\section*{Wall slope in the slice model of a tapered line}

Consider a line of length $L$ whose cross-section is a symmetric trapezoid of height $h$, constant along the line. The width $w$ grows linearly with the vertical coordinate $z$, from $w_b$ at the bottom to $w_t$ at the top. Write $\Delta=w_t-w_b$ and $w_m=(w_t+w_b)/2$. A horizontal slice has resistivity $\rho_0(1+c/w)$, where $\rho_0$ is the wide-line value and the length $c>0$ measures sidewall scattering. The top and bottom faces add no resistivity in this model. The assumption examined here is that $c$ does not depend on the taper.

\subsection*{The slice result}

With equipotential end faces, all slices see the same axial field, so their conductances add. Each contributes $f\,dz/(\rho_0L)$, where
\begin{equation}
f=\frac{w^2}{w+c}=w-c+\frac{c^2}{w+c}.
\end{equation}
Integrating with $dz=h\,dw/\Delta$ gives the conductance
\begin{equation}
G(c)=\frac{h}{\rho_0L}\left[w_m-c+\frac{c^2}{\Delta}\ln\frac{w_t+c}{w_b+c}\right].
\label{eq:slices}
\end{equation}
A rectangle of the same height and mean width has $G_0=hf(w_m)/(\rho_0L)$. Since $\partial_w^2f=2c^2/(w+c)^3>0$, Jensen's inequality gives $G(c)>G_0$: at fixed $c$, taper raises the conductance.

\subsection*{Where the assumption enters}

Take the excess resistivity of a slice to be proportional to its sidewall area $dS$ per volume $dV=Lw\,dz$, with a coefficient independent of wall slope:
\begin{equation}
\rho=\rho_0\left(1+\frac{c}{2}\,\frac{dS}{dV}\right).
\end{equation}
Two vertical walls have $dS=2L\,dz$, which returns $\rho_0(1+c/w)$. Equation~\eqref{eq:slices} therefore gives the trapezoid the sidewall area of a rectangle.

The walls actually lean from the vertical by an angle $\theta$, with $\tan\theta=\Delta/(2h)$, so $dS=2L\sec\theta\,dz$. The factor is the same in every slice, and the corrected conductance is $G(c\sec\theta)$. Because $\partial_cf=-f/(w+c)<0$, the correction lowers the conductance.

\subsection*{The first correction}

Expand in $\Delta$ at fixed $w_m$, $h$ and $c$. Over the height, $w-w_m$ has zero mean and mean square $\Delta^2/12$, so the spread of widths adds $(\Delta^2/24)\,\partial_w^2f$ to the mean of $f$. The slope increases $c$ by $c\Delta^2/(8h^2)$ to leading order, which adds that amount times $\partial_cf$. The conductance is even in $\Delta$, so
\begin{equation}
\frac{G(c\sec\theta)}{G_0}=1+g-\ell+O(\Delta^4),
\end{equation}
with the taper gain $g$ and the slope loss $\ell$ given by
\begin{equation}
g=\frac{c^2\Delta^2}{12\,w_m^2(w_m+c)^2},\qquad
\ell=\frac{c\,\Delta^2}{8h^2(w_m+c)}.
\end{equation}
Both are of second order, so their ratio is independent of $\Delta$:
\begin{equation}
\frac{\ell}{g}=\left(\frac{h_*}{h}\right)^2,\qquad
h_*=w_m\sqrt{\frac{3(w_m+c)}{2c}}.
\end{equation}
A slight taper thus raises the conductance for $h>h_*$ and lowers it for $h<h_*$.

\subsection*{Size for a model tungsten line}

Take $w_t=40$~nm and $w_b=25$~nm, with assumed values $h=60$~nm, $c=10$~nm and $\rho_0=100\;\Omega\,\mathrm{nm}$. The results belong to this model, not to tungsten as a material. The walls lean by $7.13$ degrees.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Resistance & \multicolumn{2}{c}{Conductance change from $G_0$ (\%)}\\
 & ($\Omega/\mu$m) & closed form & second order\\
\hline
Rectangle, $G_0$ & $67.06$ & 0 & 0\\
Taper, $G(c)$ & $66.99$ & $+0.100$ & $+0.098$\\
Taper, $G(c\sec\theta)$ & $67.12$ & $-0.082$ & $-0.086$\\
\hline
\end{tabular}
\end{center}

The first correction is $\ell=0.184$\,\%, against $0.182$\,\% of $G_0$ from the closed forms. It is below one percent of the conductance, yet it is $1.9$ times the taper gain $g$. The crossover height is $h_*=82.1$~nm; solving $G(c\sec\theta)=G_0$ without expansion gives $80.9$~nm. The model line is lower than either, so counting its true sidewall area turns the gain from taper into a net loss.

The curve for $G(c\sec\theta)$ crosses zero near $h_*$, while that for $G(c)$ stays at $+0.100$\,\% at every height. Both show the change from $G_0$ against $h$ at fixed $w_t=40$~nm, $w_b=25$~nm and $c=10$~nm. The gap between them closes roughly as $1/h^2$ as the walls approach the vertical, and the second-order result $g-\ell$ follows the corrected curve closely on both sides of the crossover.

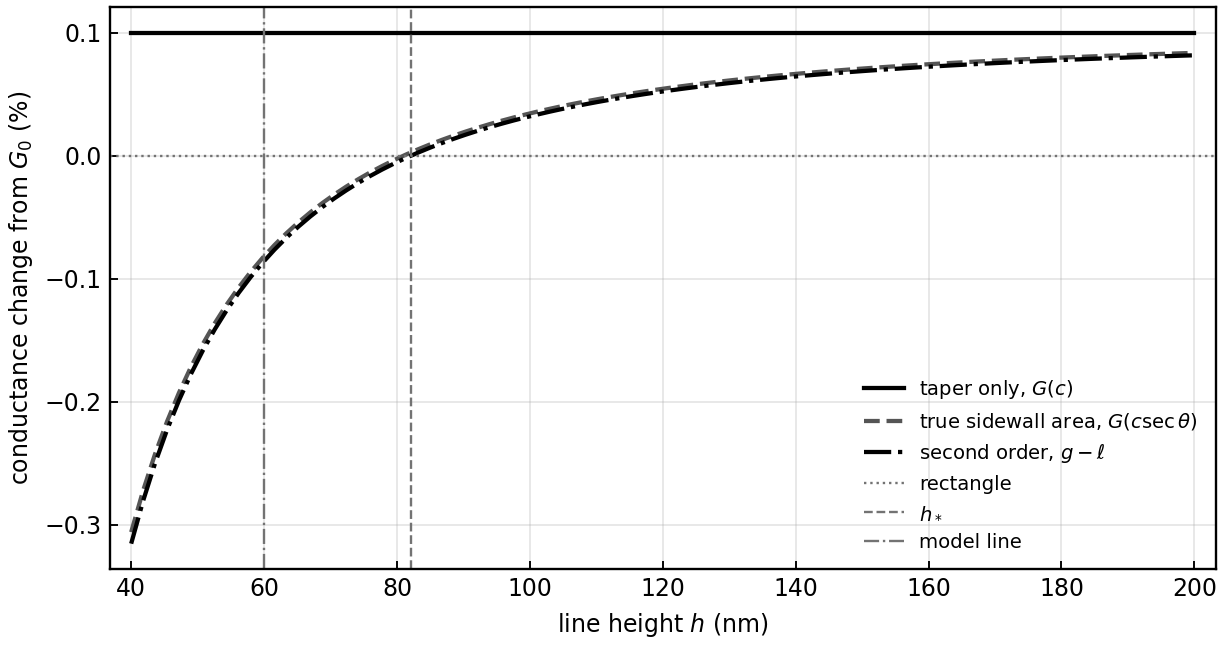

